Lifetime gain from detrapping under fast gate pulses: a wrong attempt and its repair

1. Premises

Take a model n-channel transistor with an HfO₂/SiO₂ gate stack and one kind of electron trap, of occupancy f. The gate receives unipolar square pulses of period T and duty D: on for DT, off for (1 − D)T. The DC reference has the same on-voltage and temperature. The letters c and e denote the capture and emission times; the exponential is written exp.

P1. Gate on: capture, no emission. df/dt = (1 − f)/c.
P2. Gate off: emission, no capture. df/dt = −f/e.
P3. Damage grows at the rate kf while the gate is on and stays constant while it is off. Breakdown occurs at a fixed damage Q. Both k and Q are the same for AC and DC.
P4. The lifetime is long compared with c and T. The start-up transient is left out, so f is steady (DC) or periodic (AC).

By P3 and P4 the on-time accumulated at breakdown is Q/(k⟨f⟩), where ⟨f⟩ is the occupancy averaged over on-time. Call this average f_AC or f_DC. The gain in on-time lifetime is

G = t_AC/t_DC = f_DC/f_AC.   (1)

The elapsed time to AC breakdown, pauses included, is t_AC/D.

2. The wrong attempt

AC case. For fast pulses f changes little within a period. Capture during the pulse balances emission during the pause:

D(1 − f)/c = (1 − D)f/e, so f_AC = De/[De + (1 − D)c].   (A1)

DC case. "In a steady state capture balances emission":

(1 − f)/c = f/e, so f_DC = e/(c + e).   (A2)

Insert both in (1):

G_wrong = [De + (1 − D)c]/[D(c + e)].   (A3, wrong)

At D = 1/2 this gives G_wrong = 1 for any c and e. The false conclusion: detrapping buys no on-time lifetime at half duty.

3. The symptom

Set D = 1. Pulses without pauses are DC stress, so G must be 1. Instead (A3) gives e/(c + e) < 1: the same stress has two different lifetimes.

A second sign follows from rearranging (A3):

G_wrong − 1 = (1 − 2D)c/[D(c + e)].

This is negative for D > 1/2. Pauses that empty traps and add no damage would then shorten the on-time lifetime, contrary to P3.

4. The faulty line

The fault is (A2). Under DC the gate is on throughout, so the term f/e is emission during on-time. Line (A1) follows P1 and has no such term. The ratio (A3) therefore compares two different trap models.

At D = 1/2 the balance in (A1), multiplied by 2, is the balance in (A2). The supposed DC reference is the half-duty occupancy itself, which explains the false gain of 1.

5. Mended derivation

Use P1 in both cases. For DC, (1 − f)/c = 0 gives

f_DC = 1.   (2)

For AC define x = DT/c and y = (1 − D)T/e. Let f₀ and f₁ be the occupancies at the start and end of a pulse. At time t into the pulse, P1 gives

f(t) = 1 − (1 − f₀) exp(−t/c).

The end of the pulse and, by P2, the end of the following pause give

f₁ = 1 − (1 − f₀) exp(−x),   f₀ = f₁ exp(−y).

Eliminate f₁:

1 − f₀ = [1 − exp(−y)]/[1 − exp(−x − y)].

Average f(t) over the pulse:

f_AC = 1 − [1 − exp(−x)][1 − exp(−y)]/(x[1 − exp(−x − y)]).   (3)

Fast pulses mean x ≪ 1 and y ≪ 1. As T → 0 at fixed D, (3) tends to x/(x + y), which confirms (A1). With (1) and (2), G = 1 + y/x, that is

G = 1 + (1 − D)c/(De).   (4)

This holds under P1 to P4 in the fast-pulse limit. It gives G = 1 at D = 1 and G > 1 for 0 < D < 1.

If P1 is changed to allow emission during on-time, with time constant b, the term −f/b enters both cases. With 1/τ = 1/c + 1/b the balances give

f_DC = τ/c,   f_AC = (D/c)/[D/τ + (1 − D)/e],

G = 1 + (1 − D)τ/(De).   (5)

This also equals 1 at D = 1, and it returns to (4) as b → ∞.

6. Size of the error

Divide (4) by (A3):

G/G_wrong = 1 + c/e, independent of duty.

For the model HfO₂/SiO₂ transistor assume c = 40 µs, e = 10 µs and a DC lifetime t_DC = 1000 s. Apply pulses with T = 1 µs at 50 percent duty. The results below belong to these assumed parameters.

Here x = 0.0125 and y = 0.0500. The finite-period formula (3) gives a gain of 4.9990, which lies 0.021 percent below the fast-pulse limit (4).

Wrong, from (A3): gain 1, on-time lifetime 1000 s, elapsed time 2000 s.
Mended, from (4): gain 5, on-time lifetime 5000 s, elapsed time 10000 s.

The slip underestimates the lifetime by a factor of 5, so the projection is 80 percent too low. At D = 1 it would return a gain of 0.200 in place of 1.

Keeping the on-time emission of (A2) in both cases does not rescue the wrong answer either: (5) with b = e gives a gain of 1.80 at half duty, still above 1.

The duty D is varied in the plot, which shows the three fast-pulse gains on a logarithmic axis at fixed c = 40 µs and e = 10 µs. The mended gain (4) and the gain (5) with b = e both stay above 1 and reach it only at D = 1, as DC stress requires. The wrong gain (A3) lies below (4) by the same factor of 5 at every duty, so it crosses 1 at half duty and ends at 0.200.

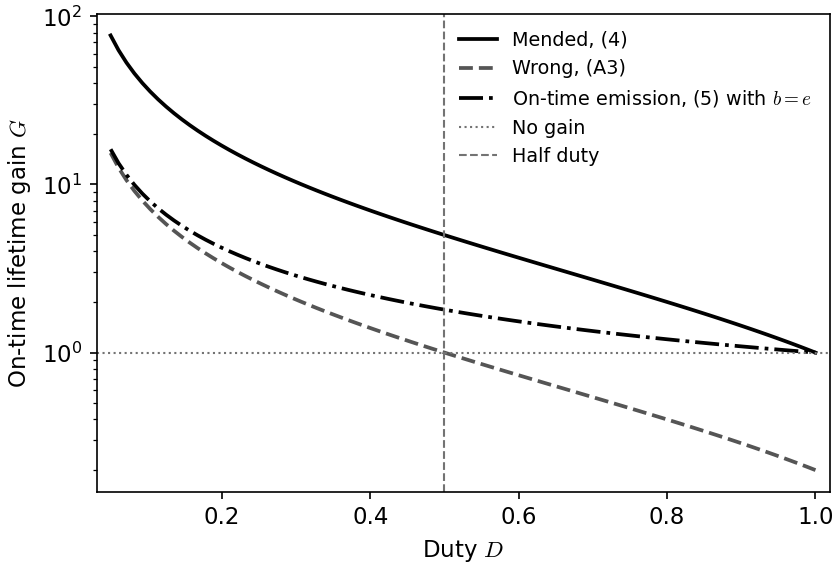

